For tabulating the electron scattering factor $f_e$ of the model atom to within 0.5%, we recommend the four-term power series at small $s$ and the Mott–Bethe subtraction, $f_e \propto (Z-f_x)/s^2$, beyond it. The subtraction magnifies a 0.1% error in the X-ray factor $f_x$ where $f_x$ is close to $Z$, so its error (black, panel b) falls with $s$ while the truncation errors rise. With two terms, the red curve leaves the tolerance before the black one enters it, and neither route serves in between. With four terms the two ranges overlap in a window about 0.03 Å⁻¹ wide. The best switching point is the yellow–black crossing, where the larger of the two errors is smallest.

Eight terms move the switch to about 0.28 Å⁻¹ but only halve the worst error, from about 0.4% to 0.2%. The return is limited because the outer shell, with decay constant $3/a_0$, makes the series diverge beyond $s = 3/(4\pi a_0) \approx 0.45$ Å⁻¹; the truncated curves in panel a already plunge before this limit. Better X-ray factors are the alternative. An error of 0.01% in $f_x$ lowers the black curve by one decade, so it meets the tolerance from the point where the drawn curve passes 5%, near 0.055 Å⁻¹. Two terms then suffice.

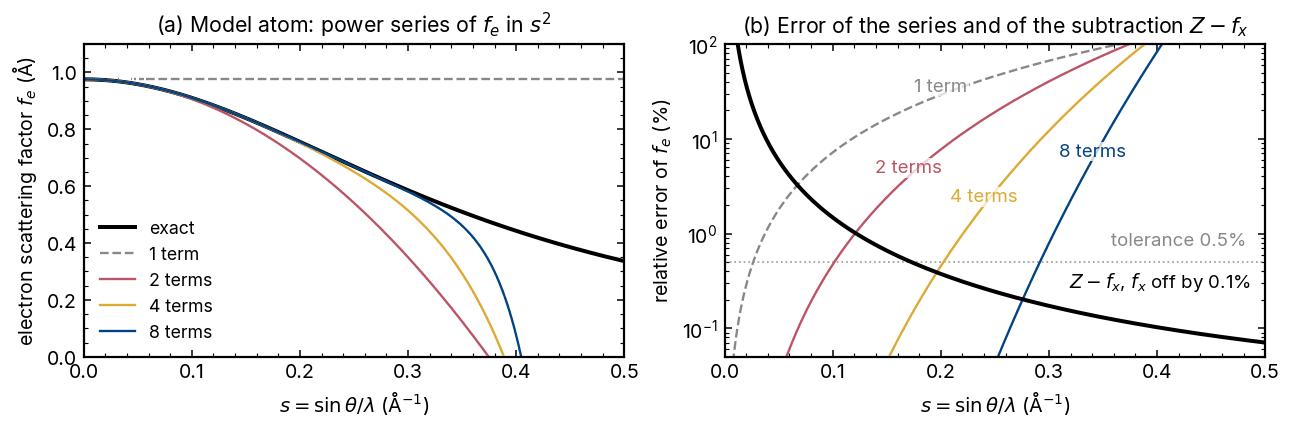

**Figure 1.** Evaluation of $f_e$ in the first Born approximation for a neutral model atom ($Z=6$, two exponential shells). **(a)** Exact $f_e$ and its power series in $s^2$, with $s=\sin\theta/\lambda$ and $2\theta$ the scattering angle; the constant counts as the first term. **(b)** Truncation errors, with exact coefficients, and the error of the subtraction for $f_x$ off by 0.1% (black). Dotted: 0.5% tolerance. The atom is much more compact than carbon, so the switching points must be redetermined for real elements.